# Elementary band representations: maximal positions and their exceptions

## 1. Premises and definitions

A space group $G$ acts by unitary operators on the one-electron states of an infinite three-dimensional crystal. Representations are complex, and time reversal is not imposed unless stated. For electrons with spin, each group is replaced by its double group, in which a rotation by $2\pi$ acts as $-1$ and inversion leaves the spin unchanged. Quoted group orders count spatial operations.

**Sites.** The site group $G_q$ of a point $q$ consists of the operations of $G$ that leave $q$ fixed. It contains no nonzero translation, so it is isomorphic to a subgroup of the crystal's point group, and its order $|G_q|$ is at most 48. The point $q$ is a *maximal position* if $G_q$ is not a proper subgroup of another site group.

**Band representations.** Place $d$ localised orbitals $|i\rangle$ at $q$, transforming by a unitary representation $\rho$ of $G_q$. Split $G$ into cosets $g_\alpha G_q$, one for each site $g_\alpha q$, and take the copies $|\alpha,i\rangle=g_\alpha|i\rangle$ to be orthonormal. For any $g$ in $G$, the product $gg_\alpha$ lies in one coset, so $gg_\alpha=g_\beta h$ with a unique $\beta$ and a unique $h$ in $G_q$. Therefore

$$g|\alpha,i\rangle=\sum_j\rho_{ji}(h)\,|\beta,j\rangle . \tag{1}$$

This rule defines the *induced representation* $\rho\uparrow G$, and the same rule induces from any subgroup to a group containing it. A *band representation* is a representation induced from a site group to $G$, or a direct sum of such representations.

If the point group has order $N$, a primitive cell holds $N/|G_q|$ of the sites. Each orbital in the cell gives one Bloch state per wave vector, so the number of bands is

$$n=\frac{dN}{|G_q|}. \tag{2}$$

**Equivalence.** Two band representations are *equivalent*, written $\cong$, if a unitary map between them commutes with $G$ and has orbital matrix elements that are of finite range or decay exponentially with distance. They then describe the same states with two choices of localised orbitals, or Wannier functions. A product of two such maps is again such a map, so equivalences can be chained.

A band representation is *composite* if it is equivalent to a direct sum of two nonzero band representations. Otherwise it is *elementary*.

## 2. Two rules of induction

**Additivity.** A reducible unitary representation is a direct sum $\rho_1\oplus\rho_2$, so its matrices are block diagonal in a suitable basis. Equation (1) then keeps the orbitals of the two blocks apart on all sites, which gives

$$(\rho_1\oplus\rho_2)\uparrow G\cong(\rho_1\uparrow G)\oplus(\rho_2\uparrow G). \tag{3}$$

**Transitivity.** Let a point $q_0$ have a site group $G_0$ contained in $G_q$, and let $\sigma$ be a representation of $G_0$. Split $G_q$ into cosets $b_\mu G_0$. The cosets of $G_0$ in $G$ are then $g_\alpha b_\mu G_0$, and the orbitals of $\sigma\uparrow G$ are $g_\alpha b_\mu|i\rangle$.

To apply an operation $g$, first write $gg_\alpha=g_\beta h$ with $h$ in $G_q$. Then write $hb_\mu=b_\nu h_0$ with $h_0$ in $G_0$. The outcome is

$$g\,g_\alpha b_\mu|i\rangle=\sum_j\sigma_{ji}(h_0)\,g_\beta b_\nu|j\rangle . \tag{4}$$

The step from $(\mu,i)$ to $(\nu,j)$ is the action of $h$ in $\sigma\uparrow G_q$. The step from $\alpha$ to $\beta$ is rule (1) for the site $q$. Inducing in one stage or in two thus gives the same matrices.

The map between the two descriptions reassigns each orbital from the point $g_\alpha b_\mu q_0$ to the point $g_\alpha q$. Since $b_\mu$ fixes $q$, the distance is $|q-q_0|$ for every orbital. The map has finite range, and so

$$\sigma\uparrow G\cong(\sigma\uparrow G_q)\uparrow G . \tag{5}$$

## 3. Reduction to maximal positions

An elementary band representation has a single summand, $\sigma\uparrow G$, induced from some point $q_0$. If $q_0$ is not maximal, its site group lies in a larger site group, which has at least twice the order by Lagrange's theorem. Orders cannot exceed 48, so repeating this step ends at a maximal position $q$. If $q_0$ is already maximal, take $q=q_0$.

By (5), the band representation is equivalent to $\rho\uparrow G$ with $\rho=\sigma\uparrow G_q$. If $\rho$ were reducible, (3) would make it composite, contrary to the premise.

**Result 1.** Every elementary band representation is equivalent to one induced from an irreducible representation (irrep) of the site group of a maximal position.

A non-maximal position therefore supplies no additional elementary band representation. Its band representation is composite whenever $\sigma\uparrow G_q$ is reducible for some site group $G_q$ containing $G_0$.

## 4. The exceptions

Take two distinct maximal positions $q$ and $q'$, and set $G_0=G_q\cap G_{q'}$. Space-group operations are affine maps, so an operation that fixes two points of a line fixes the whole line. Thus $G_0$ fixes the line through $q$ and $q'$, and every other operation fixes at most one point of it. Because $G$ is countable, the line contains points $q_0$ whose site group is $G_0$.

For a representation $\sigma$ of $G_0$, apply (5) towards each end of the line:

$$(\sigma\uparrow G_q)\uparrow G\cong\sigma\uparrow G\cong(\sigma\uparrow G_{q'})\uparrow G . \tag{6}$$

If the site representation on the right is reducible, (3) splits the right side and hence also the left.

**Result 2.** Suppose an irrep $\rho$ of a maximal site group $G_q$ equals $\sigma\uparrow G_q$, while $\sigma\uparrow G_{q'}=\tau_1\oplus\tau_2$ is reducible. Then $\rho\uparrow G$ is composite:

$$\rho\uparrow G\cong(\tau_1\uparrow G)\oplus(\tau_2\uparrow G). \tag{7}$$

**A character test.** Let the site group $K$ at one end have twice the order of $G_0$, so that $K=G_0\cup sG_0$. Let $\sigma$ be irreducible, with character (matrix trace) $\chi$.

By (1), an element outside $G_0$ exchanges the two cosets and has zero trace in $\sigma\uparrow K$. An element $h$ of $G_0$ keeps both cosets and has trace $\chi(h)+\chi^s(h)$, where $\chi^s(h)=\chi(s^{-1}hs)$ is also an irreducible character. With angle brackets for the average over a group, character orthogonality gives

$$\langle|\chi_{\sigma\uparrow K}|^2\rangle_K=\tfrac12\langle|\chi+\chi^s|^2\rangle_{G_0}=\begin{cases}1,&\chi^s\neq\chi,\\2,&\chi^s=\chi.\end{cases} \tag{8}$$

The left side is the sum of the squared multiplicities of the irreps in $\sigma\uparrow K$. The induced representation is therefore irreducible if $s$ changes the character, and it has two parts if $s$ preserves it. An exception arises when one end of the line changes $\chi$ and the other preserves it.

If $s$ is the inversion about the end point, it commutes with $G_0$ and $s^2=1$. The combinations $(|i\rangle\pm s|i\rangle)/\sqrt2$ then each carry $\sigma$, with even (e) or odd (o) parity:

$$\sigma\uparrow K=\sigma_{\mathrm e}\oplus\sigma_{\mathrm o}. \tag{9}$$

## 5. Exceptions in I4/mcm

The lattice of I4/mcm (No. 140) consists of the vectors $(n_1a,n_2a,n_3c)$ with integer $n_i$, and of these vectors plus $(a/2,a/2,c/2)$. With the origin at an inversion centre on a fourfold axis, define three operations by the image of $(x,y,z)$:

$$C:(-y,x,z),\qquad P:(-x,-y,-z),\qquad U:(x,-y,c/2-z).$$

The group consists of the products of a power of $C$ with $1$, $P$, $U$ or $PU$, followed by lattice translations. Hence $N=16$.

**No site group has order 16.** Such a site would be an inversion centre $\mathbf R/2$, with $\mathbf R$ a lattice vector. The twofold rotation about the $x$ direction through it differs from $U$ by the translation $(0,R_y,R_z-c/2)$, which would have to be a lattice vector too. That requires $R_y$ to be a multiple of $a$ and $R_z$ an odd multiple of $c/2$, and no lattice vector meets both conditions.

Site groups thus have order at most 8, and those of order 8 are maximal. By (2), every band representation has at least two bands, so one with two bands is elementary.

Four further operations of the group are

$$M_1:(y-a/2,\,x+a/2,\,z),\qquad M_2:(a/2-y,\,a/2-x,\,z),$$

$$P':(-x,\,a-y,\,-z),\qquad U':(x,\,a-y,\,c/2-z).$$

Up to lattice translations, these are $C^{-1}PU$, $CPU$, $P$ and $U$. Substituting coordinates gives two lines that join maximal positions of order 8. The Wyckoff labels $4a$ to $4d$ name sets of equivalent sites, each with four sites per conventional cell and two per primitive cell.

| Line | $G_0$ | End $q$ at $z=c/4$ | End $q'$ at $z=0$ |
|---|---|---|---|
| 1: $(0,0,z)$ | $C_4$, generated by $C$ | $4a$: $D_4$, with $s=U$ | $4c$: $C_{4h}$, with $s=P$ |
| 2: $(0,a/2,z)$ | $C_{2v}$, generated by $M_1,M_2$ | $4b$: $D_{2d}$, with $s=U'$ | $4d$: $D_{2h}$, with $s=P'$ |

**Line 1.** The irreps of $C_4$ are $\sigma_m(C)=e^{-i\pi m/2}$, with $m=0,\pm1,2$ without spin and $m=\pm\tfrac12,\pm\tfrac32$ with spin. Since $U^{-1}CU=C^{-1}$, conjugation by $U$ turns $m$ into $-m$. This changes the character unless $m$ is an even integer.

By (8), the values $m=1,\tfrac12,\tfrac32$ induce two-dimensional irreps $E_m$ of $D_4$. At the other end (9) applies, so (7) gives

$$E_m(4a)\uparrow G\cong[\sigma_{m,\mathrm e}(4c)\uparrow G]\oplus[\sigma_{m,\mathrm o}(4c)\uparrow G]. \tag{10}$$

Time reversal turns $m$ into $-m$ on the same site, so it does not preserve the one-dimensional site representations on the right.

**Line 2.** Take spinless orbitals $p_1=(p_x+p_y)/\sqrt2$ and $p_2=(p_x-p_y)/\sqrt2$. Let $\sigma$ be the representation of $p_1$, which is even under $M_1$ and odd under $M_2$. Conjugation by $U'$ exchanges the mirrors and so changes the character.

By (8), $\sigma\uparrow D_{2d}$ is irreducible. It is the irrep $E$ spanned by $p_1$ and $U'p_1=p_2$. Equations (7) and (9) give

$$E(4b)\uparrow G\cong[\sigma_{\mathrm e}(4d)\uparrow G]\oplus[\sigma_{\mathrm o}(4d)\uparrow G]. \tag{11}$$

All orbitals and combinations here are real, so (11) also holds with spinless time reversal, which is complex conjugation.

In both (10) and (11), equation (2) counts four bands on the left and two in each summand. The summands are therefore elementary.

## 6. Numerical illustration

**Model.** Consider a spinless model crystal with symmetry I4/mcm and orbitals $p_1,p_2$ on the $4b$ sites. Assume zero on-site energy and real hopping between nearest neighbours along line 2 and its lattice translates, with no other coupling. The position operator is taken to be diagonal in the orbitals.

Cell $l$ of the line has site A at $z=lc-c/4$ and site B at $z=lc+c/4$. The mirrors forbid hopping between $p_1$ and $p_2$. Across the bond centred at $z=0$, let the matrix elements be $-t_1$ for $p_1$ and $-t_2$ for $p_2$, with $t_1>t_2>0$. The operation $U'$ carries this bond to $z=c/2$ and exchanges the orbitals, so there the two values are interchanged.

**Bands.** With Bloch phases $e^{il\theta}$ and $\theta=k_zc$, the $p_1$ Hamiltonian in the basis (A, B) is

$$H=-\begin{pmatrix}0&f\\f^*&0\end{pmatrix},\qquad f=t_1+t_2e^{-i\theta}=|f|e^{i\varphi}.$$

Direct multiplication confirms the eigenvalues and eigenvectors

$$\varepsilon_{\mathrm o,\mathrm e}=\mp|f|,\qquad v_{\mathrm o,\mathrm e}=\frac1{\sqrt2}\begin{pmatrix}e^{i\varphi/2}\\\pm e^{-i\varphi/2}\end{pmatrix}. \tag{12}$$

The $p_2$ chain is the image of the $p_1$ chain under $U'$ and has the same energies. As $|f|$ runs from $t_1-t_2$ to $t_1+t_2$, the four bands form two pairs, each of width $2t_2$, separated by

$$E_{\mathrm g}=2(t_1-t_2). \tag{13}$$

**Wannier functions.** Because $\operatorname{Re}f>0$, the phase $\varphi$ is periodic and analytic in $\theta$. The Wannier amplitudes $w_l=\frac1{2\pi}\int_{-\pi}^{\pi}e^{il\theta}v(\theta)\,d\theta$ therefore decay exponentially.

The inversion $P'$ exchanges A and B, reverses the sign of a $p$ orbital and sends $\theta$ to $-\theta$. Since $\varphi$ is odd in $\theta$, it maps $v_{\mathrm o}(\theta)$ to $-v_{\mathrm o}(-\theta)$ and $v_{\mathrm e}(\theta)$ to $v_{\mathrm e}(-\theta)$. The two Wannier functions are thus odd and even about the $4d$ point $z=0$. With their images under $G$, they span the lower pair as $\sigma_{\mathrm o}(4d)\uparrow G$ and the upper pair as $\sigma_{\mathrm e}(4d)\uparrow G$, which realises (11).

To find their spread, set $r=t_2/t_1$ and expand $\varphi=\operatorname{Im}\ln(1+re^{-i\theta})$:

$$\varphi=\sum_{n=1}^\infty\frac{(-r)^n}{n}\sin n\theta .$$

The derivative $\varphi'$ has mean zero and mean square $r^2/[2(1-r^2)]$. On the A and B components of $v$, the coordinate $z$ acts as $c\,(i\,d/d\theta\mp\tfrac14)$, which multiplies them by $\mp c\,(\varphi'/2+\tfrac14)$. Parseval's theorem gives the mean square distance from the centre:

$$\Delta z^2=c^2\left[\frac1{16}+\frac{r^2}{8(1-r^2)}\right]=\frac{c^2}{16}\,\frac{1+r^2}{1-r^2}. \tag{14}$$

**Values.** Assume $t_1$ = 0.5 eV and $t_2$ = 0.3 eV. Assume also that $c$ is twice the room-temperature lattice constant of cubic SrTiO₃, 3.905 Å (compiled value, Zhang 2017), so that $c$ = 7.81 Å. The following results belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Gap between the pairs | (13) | 0.40 eV |
| Width of each pair | $2t_2$ | 0.60 eV |
| Distance from a Wannier centre to the nearest $4b$ site | $c/4$ | 1.95 Å |
| Root-mean-square spread $\Delta z$ | (14) | 2.85 Å |

The four bands come from a single irrep at the maximal position $4b$, yet a gap of 0.40 eV separates them into two elementary band representations centred on $4d$.

The band energies $\varepsilon_{\mathrm o,\mathrm e}=\mp|f|$ of (12) are plotted across the zone in $\theta=k_zc$, for $t_1$ = 0.5 eV and $t_2$ = 0.3 eV. Each curve stands for two bands, because the $p_1$ and $p_2$ chains have the same energies. The lower pair, $\sigma_{\mathrm o}(4d)\uparrow G$, and the upper pair, $\sigma_{\mathrm e}(4d)\uparrow G$, never touch: they come closest at $\theta=\pm\pi$, where they are $E_{\mathrm g}$ apart.

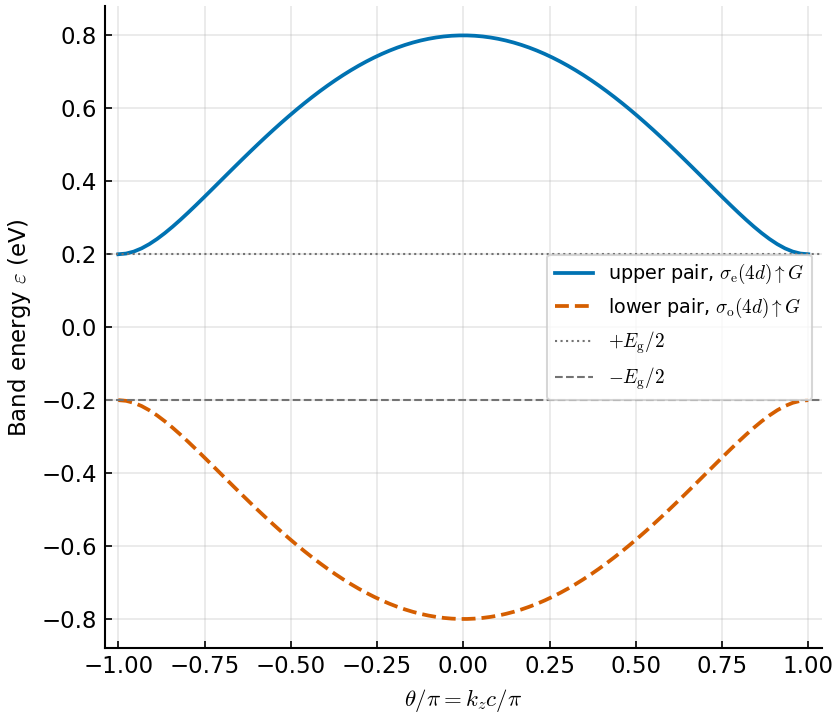

